# Reading mode splitting and damping from a pumped three-branch circulator

## Readings and questions

Three identical series LC branches run from ports 1, 2 and 3 to a common floating node. The capacitor of each branch is a varactor. The pump frequency is the same for all three, and the pump phase changes by $2\pi/3$ from each port to the next around the ring. The port resistance is $Z_0=$ 50 Ω.

A small signal enters port 1, and the waves leaving at the signal frequency are recorded. The following readings are made up for this exercise and rounded to one decimal. The directivity is $D=10\log_{10}(|S_{21}|^2/|S_{31}|^2)$.

| Reading $i$ | Frequency $f_i$ (MHz) | Directivity $D_i$ (dB) |
|---|---|---|
| 1 | 970 | 9.1 |
| 2 | 1000 | 18.9 |
| 3 | 1030 | 10.0 |

At $f_2$ there are two more readings: a return loss $L_{11}=-10\log_{10}|S_{11}|^2=$ 19.8 dB and a forward loss $L_{21}=-10\log_{10}|S_{21}|^2=$ 0.1 dB. Each dB reading has an independent standard uncertainty $\sigma=$ 0.1 dB, which includes rounding. The frequencies are taken as free of error.

Find the centre frequency, the damping and the splitting of the two rotating modes. Then find how far the splitting is from the value for perfect circulation.

## Model

**Symmetry.** Moving every port one step around the ring and shifting time by a third of a pump period leaves the circuit unchanged. The time shift multiplies a conversion from $f$ to $f+nf_\text{pump}$ by a phase that depends on $n$. For $n=0$ this phase is 1, so the scattering matrix at the signal frequency commutes with the cyclic exchange of ports. With $\zeta=e^{2\pi i/3}$, its eigenvectors are the in-phase pattern $(1,1,1)$ and the rotating patterns $(1,\zeta,\zeta^2)$ and $(1,\zeta^*,\zeta^{*2})$. Call their eigenvalues $s_0$, $s_+$ and $s_-$. Then

$$S_{11}=\tfrac13(s_0+s_++s_-),\quad S_{21}=\tfrac13(s_0+\zeta s_++\zeta^*s_-),\quad S_{31}=\tfrac13(s_0+\zeta^*s_++\zeta s_-).$$

**In-phase pattern.** Time dependence is $e^{+i\omega t}$. The waves are current waves: the current into a port is $I=a+b$ and its voltage is $V=Z_0(a-b)$, with $a$ incident and $b$ outgoing. The currents into the floating node sum to zero, so the in-phase current vanishes. This gives $b=-a$, hence $s_0=-1$.

**Rotating patterns.** Three premises define the model:

- The branches have no loss, and no signal power leaves at the pump sidebands.
- Each rotating pattern sees a reactance $X_\pm=2L(\omega-\omega_\pm)$, the linear form for a series LC branch near resonance.
- The pump acts by separating the two resonances, $\omega_\pm=2\pi(f_0\pm\Delta)$, with the same $L$ for both.

From $V=iX_\pm I$ follows

$$s_\pm=\frac{Z_0-iX_\pm}{Z_0+iX_\pm}=\frac{g-i(\omega-\omega_\pm)}{g+i(\omega-\omega_\pm)},\qquad g=\frac{Z_0}{2L}.$$

The pole lies at $\omega=\omega_\pm+ig$, so a free mode amplitude decays as $e^{-gt}$. The loaded quality factor is $Q=2\pi f_0/(2g)$.

## Perfect circulation

Use frequencies in place of angular frequencies: $\gamma=g/2\pi$, $q=\sqrt3\,\Delta$ and $v=f-f_0$. Inserting the eigenvalues gives, with $N=(\gamma+iv)^2+q^2/3$,

$$S_{11}=\frac{\gamma^2-q^2+3v^2-2i\gamma v}{3N},$$

$$S_{21}=-\frac{2\gamma(\gamma+q+iv)}{3N},\qquad S_{31}=-\frac{2\gamma(\gamma-q+iv)}{3N}.$$

Circulation from 1 to 2 is perfect when $S_{11}=S_{31}=0$ and $|S_{21}|=1$. The numerator of $S_{31}$ vanishes if and only if $v=0$ and $q=\gamma$. At that point $N=4\gamma^2/3$, so $S_{11}=0$ and $S_{21}=-1$. The condition is therefore

$$f=f_0,\qquad \Delta=\frac{\gamma}{\sqrt3},\qquad\text{or}\qquad \omega_\pm=2\pi f_0\pm\frac{g}{\sqrt3}.$$

## From directivity to a parabola

Let $\rho=10^{-D/10}=|S_{31}|^2/|S_{21}|^2$. The common denominator $N$ cancels:

$$\rho=\frac{(\gamma-q)^2+v^2}{(\gamma+q)^2+v^2}.$$

The combination

$$\Lambda=\frac{1+\rho}{1-\rho}=\frac{\gamma^2+q^2+(f-f_0)^2}{2\gamma q}$$

is a parabola in frequency, and three readings fix it. All three directivities are positive, so $q>0$.

Let $d=f_2-f_1=f_3-f_2$ and write $\Lambda=\Lambda_2+b\tau+C\tau^2$ with $\tau=(f-f_2)/d$. Then

$$b=\frac{\Lambda_3-\Lambda_1}{2},\quad C=\frac{\Lambda_1+\Lambda_3-2\Lambda_2}{2},\quad t=-\frac{b}{2C},\quad A=\Lambda_2-\frac{b^2}{4C},$$

where $t$ is the position of the minimum and $A$ its value. Comparing coefficients gives $f_0=f_2+td$, $2\gamma q=d^2/C$ and $\gamma^2+q^2=Ad^2/C$. Adding and subtracting the last two,

$$p\equiv\gamma+q=d\sqrt{\frac{A+1}{C}},\qquad m\equiv|\gamma-q|=d\sqrt{\frac{A-1}{C}}.$$

The readings give $\Lambda_1=$ 1.2806, $\Lambda_2=$ 1.0261 and $\Lambda_3=$ 1.2222. Hence $C=$ 0.2253, $t=$ 0.0647 and $A=$ 1.0252, and

$$p=89.94\ \text{MHz},\qquad m=10.02\ \text{MHz}.$$

## Which number is the damping?

The parabola is unchanged when $\gamma$ and $q$ are exchanged. The pair of values is therefore known, but not which is which. The return loss decides, because

$$|S_{11}|^2=\frac{(\gamma^2-q^2+3v^2)^2+4\gamma^2v^2}{9\left[(\gamma^2+q^2/3-v^2)^2+4\gamma^2v^2\right]}$$

changes under the exchange. Its value at $f_2$ follows with $v=-td$. The uncertainty of each prediction comes from $\sigma^2\sum_i(\partial L_{11}/\partial D_i)^2$.

| Assignment | Predicted $L_{11}$ (dB) | Uncertainty (dB) |
|---|---|---|
| $\gamma=(p+m)/2$, $q=(p-m)/2$ | 19.78 | 0.10 |
| $\gamma=(p-m)/2$, $q=(p+m)/2$ | 18.14 | 0.12 |

The first prediction agrees with the reading of 19.8 dB within the combined uncertainty. The second misses it by 11 combined standard uncertainties. The first assignment is adopted: the damping exceeds $\sqrt3\,\Delta$, so the modes are too close together for perfect circulation.

## Check of the power balance

The model has a unitary scattering matrix, so the three outgoing powers must add up to the incident power. From the readings at $f_2$,

$$P=10^{-L_{21}/10}\left(1+10^{-D_2/10}\right)+10^{-L_{11}/10}=1.000.$$

First-order propagation of the three readings gives an uncertainty of 0.023. The sum agrees with 1 within this uncertainty.

## How the errors carry through

A change $\delta D_i$ changes $\Lambda_i$ by

$$\delta\Lambda_i=-\frac{\ln10}{20}\left(\Lambda_i^2-1\right)\delta D_i.$$

The curvature responds as $\delta C=\sum_i c_i\,\delta\Lambda_i$ with $c=(\tfrac12,-1,\tfrac12)$. The minimum value responds as $\delta A=\sum_i w_i\,\delta\Lambda_i$ with

$$w=\left(-\tfrac12t(1-t),\;1-t^2,\;\tfrac12t(1+t)\right).$$

These are the interpolation weights at $\tau=t$. The shift of $t$ itself adds nothing at first order, since the slope vanishes at the minimum. Differentiating $p$, $m$ and $t$ gives the contribution of reading $i$:

$$\delta p_i=\frac p2\left(\frac{w_i}{A+1}-\frac{c_i}{C}\right)\delta\Lambda_i,\qquad
\delta m_i=\frac m2\left(\frac{w_i}{A-1}-\frac{c_i}{C}\right)\delta\Lambda_i,$$

$$\delta f_{0,i}=-\frac{d}{2C}\left(\beta_i+2tc_i\right)\delta\Lambda_i,\qquad \beta=(-\tfrac12,0,\tfrac12).$$

For the adopted assignment, $\delta\gamma_i=(\delta p_i+\delta m_i)/2$ and $\delta\Delta_i=(\delta p_i-\delta m_i)/(2\sqrt3)$. The missing splitting is

$$G=\frac{\gamma}{\sqrt3}-\Delta=\frac{m}{\sqrt3},\qquad \delta G_i=\frac{\delta m_i}{\sqrt3}.$$

To first order, raising one directivity by $\sigma$ at a time gives these shifts:

| Reading | $\delta\gamma_i$ (kHz) | $\delta\Delta_i$ (kHz) | $\delta G_i$ (kHz) |
|---|---|---|---|
| 1 | 433 | 177 | 73.0 |
| 2 | −135 | −0.188 | −77.6 |
| 3 | 294 | 156 | 14.0 |

The readings are independent, so each column is added in quadrature. Errors in the two outer readings move $\gamma$ and $\Delta$ in the same direction and partly cancel in $G$. The missing splitting is thus known with a smaller uncertainty than the splitting itself. Treating the errors of $\gamma$ and $\Delta$ as independent would lose this cancellation.

For the quality factor, $Q=f_0/(2\gamma)$, the contributions are $\delta Q_i=Q(\delta f_{0,i}/f_0-\delta\gamma_i/\gamma)$. For the inductance, $L=Z_0/(4\pi\gamma)$, the relative uncertainty equals that of $\gamma$.

## Inferred parameters

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Centre $f_0$ (MHz) | 1001.9 | 0.3 |
| Damping $\gamma=g/2\pi$ (MHz) | 50.0 | 0.5 |
| Half splitting $\Delta$ (MHz) | 23.1 | 0.2 |
| Loaded $Q$ | 10.02 | 0.11 |
| Branch inductance $L$ (nH) | 79.6 | 0.9 |
| Missing splitting $G$ (MHz) | 5.79 | 0.11 |

## What to change

Perfect circulation needs a half splitting of $\gamma/\sqrt3=$ 28.9 MHz. The pump must therefore raise $\Delta$ by 5.79 MHz, which is 25 percent of its present value.

The gain can be stated as a bandwidth. At present the directivity peaks at $f_0$, where it equals $20\log_{10}(p/m)=$ 19.1 dB. A target of 20 dB is met at no frequency. If the pump is changed so that $\Delta=\gamma/\sqrt3$ while $\gamma$ and $f_0$ stay fixed, then $\rho=v^2/(4\gamma^2+v^2)$. The directivity reaches at least $D_\text{t}$ over a full width

$$W=\frac{4\gamma}{\sqrt{10^{D_\text{t}/10}-1}},$$

which is 20.1 MHz for the same target, centred on $f_0$.

The curve for the present splitting stays above the target line even at its minimum, while the curve for $\Delta=\gamma/\sqrt3$ falls to zero at $f_0$ and lies below the line over the width $W$. Both show the power ratio $\rho$ against frequency, with $\gamma=$ 50.0 MHz and $f_0=$ 1001.9 MHz held fixed. The line marks the value of $\rho$ that corresponds to a directivity of 20 dB, so a lower ratio means better directivity.

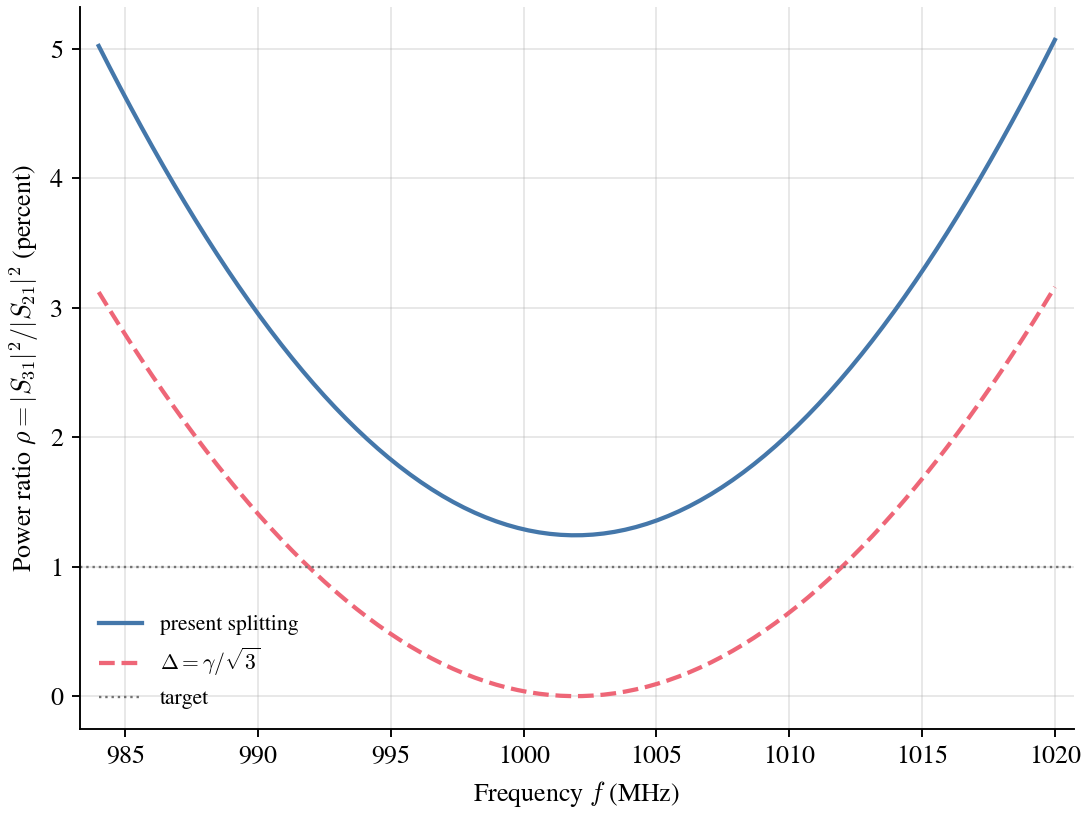

